Student: Let me state the rule first. A silver core of radius R carries a tin shell of thickness s, and all the tin is to end up as Ag₃Sn. The limit is

s/R ≤ (1 + q)^(1/3) − 1, with q = V_Sn/(3 V_Ag).

V_Ag and V_Sn are the volumes per atom in the solid core and the solid shell. It is an atom count. What is there to assume?

Lecturer: Do the count for one particle, then tell me what you do with a powder.

Student: The core holds (4π/3)R³/V_Ag silver atoms. The shell holds (4π/3)[(R + s)³ − R³]/V_Sn tin atoms. Ag₃Sn takes three silver atoms per tin atom, so three times the second number may not exceed the first. That gives (1 + s/R)³ − 1 ≤ q, which is the rule. For a powder I put in the mean radius.

Lecturer: That last step is the assumption: all cores have the same radius. I will drop it and keep the other premises. The compound has exactly the composition Ag₃Sn, the particles exchange no atoms with the joined faces, and there is time for the reaction to finish. Every particle has the same shell thickness s.

Student: Then I know the answer without your algebra. A small core has too little silver for its shell, so a spread in size lowers the limit.

Lecturer: That follows if each particle is sealed off from its neighbours. Then each one must obey the rule by itself, and the smallest core sets s. Now let the molten shells join, so that tin left over at a small core can reach a large one. What has to balance?

Student: The totals. So I average the count over the particles:

⟨(R + s)³ − R³⟩ ≤ q ⟨R³⟩.

Lecturer: Write R = R₀(1 + δ), where R₀ is the number mean, so ⟨δ⟩ = 0. Let σ² = ⟨δ²⟩, and take a symmetric distribution, so ⟨δ³⟩ = 0. Then

⟨R²⟩ = R₀²(1 + σ²) and ⟨R³⟩ = R₀³(1 + 3σ²).

With u = s/R₀, the largest permitted shell satisfies

u³ + 3u² + 3(1 + σ²)u = q(1 + 3σ²).

Student: You expanded in δ. Where did the fourth powers go?

Lecturer: There were none. The balance is cubic in R, so this equation is exact for every symmetric distribution of positive radii. The expansion comes now. At σ = 0 the root is your rule, u₀ = (1 + q)^(1/3) − 1. Put u = u₀ + u₁σ² and collect the terms in σ².

Student: The left side gives 3(1 + u₀)²u₁ + 3u₀, and the right side gives 3q. So

u₁ = (q − u₀)/(1 + u₀)².

Lecturer: Now use q = 3u₀ + 3u₀² + u₀³. The numerator becomes u₀(1 + u₀)(2 + u₀), and therefore

u ≈ u₀ [1 + σ²(2 + u₀)/(1 + u₀)].

Student: The correction is positive. The spread raises the limit?

Lecturer: At fixed mean radius and with shared tin, yes. The spread raises the silver volume by the factor 1 + 3σ². On the tin side, it raises the term linear in s by the factor 1 + σ² and leaves the other two terms alone. Silver gains more than tin does.

Student: Then you merely chose the wrong mean. Take the radius of the core with the average volume, and your correction disappears.

Lecturer: Test it. That radius is ⟨R³⟩^(1/3) ≈ R₀(1 + σ²). The correction needs the factor (2 + u₀)/(1 + u₀) = 1 + 1/(1 + u₀) in front of σ², and this exceeds 1 for every finite u₀. Your mean removes part of the correction.

Student: Then ⟨R³⟩/⟨R²⟩, silver volume over surface area. A thin shell has a volume of area times thickness.

Lecturer: That one is R₀(1 + 2σ²) to the same order, and it matches the limit u₀ → 0. For a shell of finite thickness it asks for slightly too much, because 1 + 1/(1 + u₀) is below 2. The right mean depends on the shell itself.

Student: Fine. How much is it for silver and tin?

Lecturer: We need a model. I assume volumes per atom of 17 ų for silver and 27 ų for tin, and an assumed relative spread σ = 0.2. The mean core radius is set at 2000 nm. The results belong to this model. First, equal cores.

Student: q = 0.529, so u₀ = 0.152 and s = 304 nm.

Lecturer: Now the correction. The factor (2 + u₀)/(1 + u₀) is 1.87. Multiplied by σ², it raises the limit by 7.47 percent, or 22.7 nm of tin.

Student: And if I don't trust the expansion?

Lecturer: Solve the cubic. It gives u = 0.163, hence s = 326 nm, which is 21.9 nm above the limit for equal cores.

Student: That is less than your first correction. If I plate to the expanded formula, I exceed the true limit.

Lecturer: Correct. In this model you would leave 0.30 percent of the tin without silver to react with. Use the expansion to see the size and sign of the effect, and the cubic to set the thickness.

Student: I still want my small cores back. Suppose half the particles have radius R₀(1 − σ) and half R₀(1 + σ). That is symmetric and has your σ.

Lecturer: Good choice. Sealed off from each other, the small ones set the limit at s = u₀(1 − σ)R₀ = 243 nm. That change is linear in σ and negative. With shared tin the limit is the root of the cubic, 326 nm.

Sealed off, your two-size powder tolerates less tin as σ grows, while with shared tin it tolerates more. The plot shows both limits against σ, for a mean core radius of 2000 nm and volumes per atom of 17 ų for silver and 27 ų for tin. The sealed limit falls in a straight line from the value for equal cores; the shared limit starts out flat and then climbs, with the expansion drifting above the cubic at larger σ.

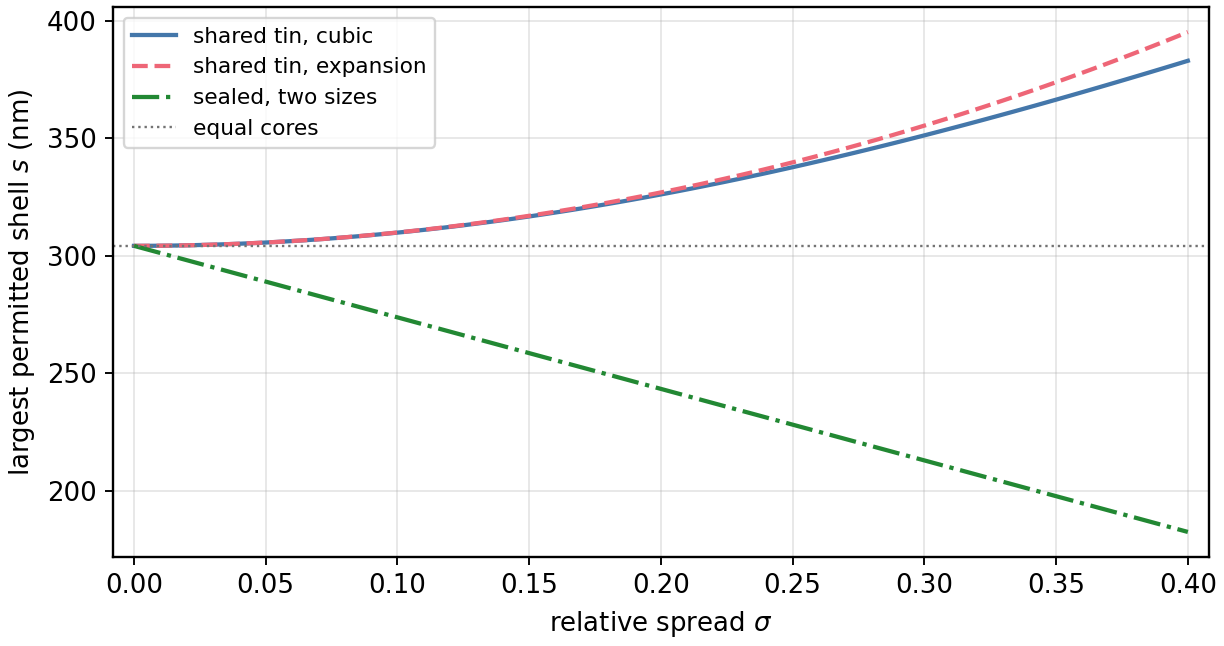

Student: So the gain has to be paid for by transport. How much tin must move?

Lecturer: Take the shell at the shared limit. With lengths in units of R₀ and r = 1 − σ, each small particle has a tin surplus proportional to

(r + u)³ − r³ − q r³.

Each large particle has room for the same amount, because the totals balance. Divided by the tin of one small and one large particle together, the surplus is 9.29 percent.

Student: Then that share of all the tin must leave the small particles and react at the large ones. If it cannot, I go back to the sealed limit.

Lecturer: If none of it can move, yes. So before you put a mean radius into the rule, decide whether the tin is shared. With sharing, a symmetric spread changes the limit by +u₀σ²(2 + u₀)/(1 + u₀) to first order in σ². Without it, your two-size powder changes the limit by −u₀σ.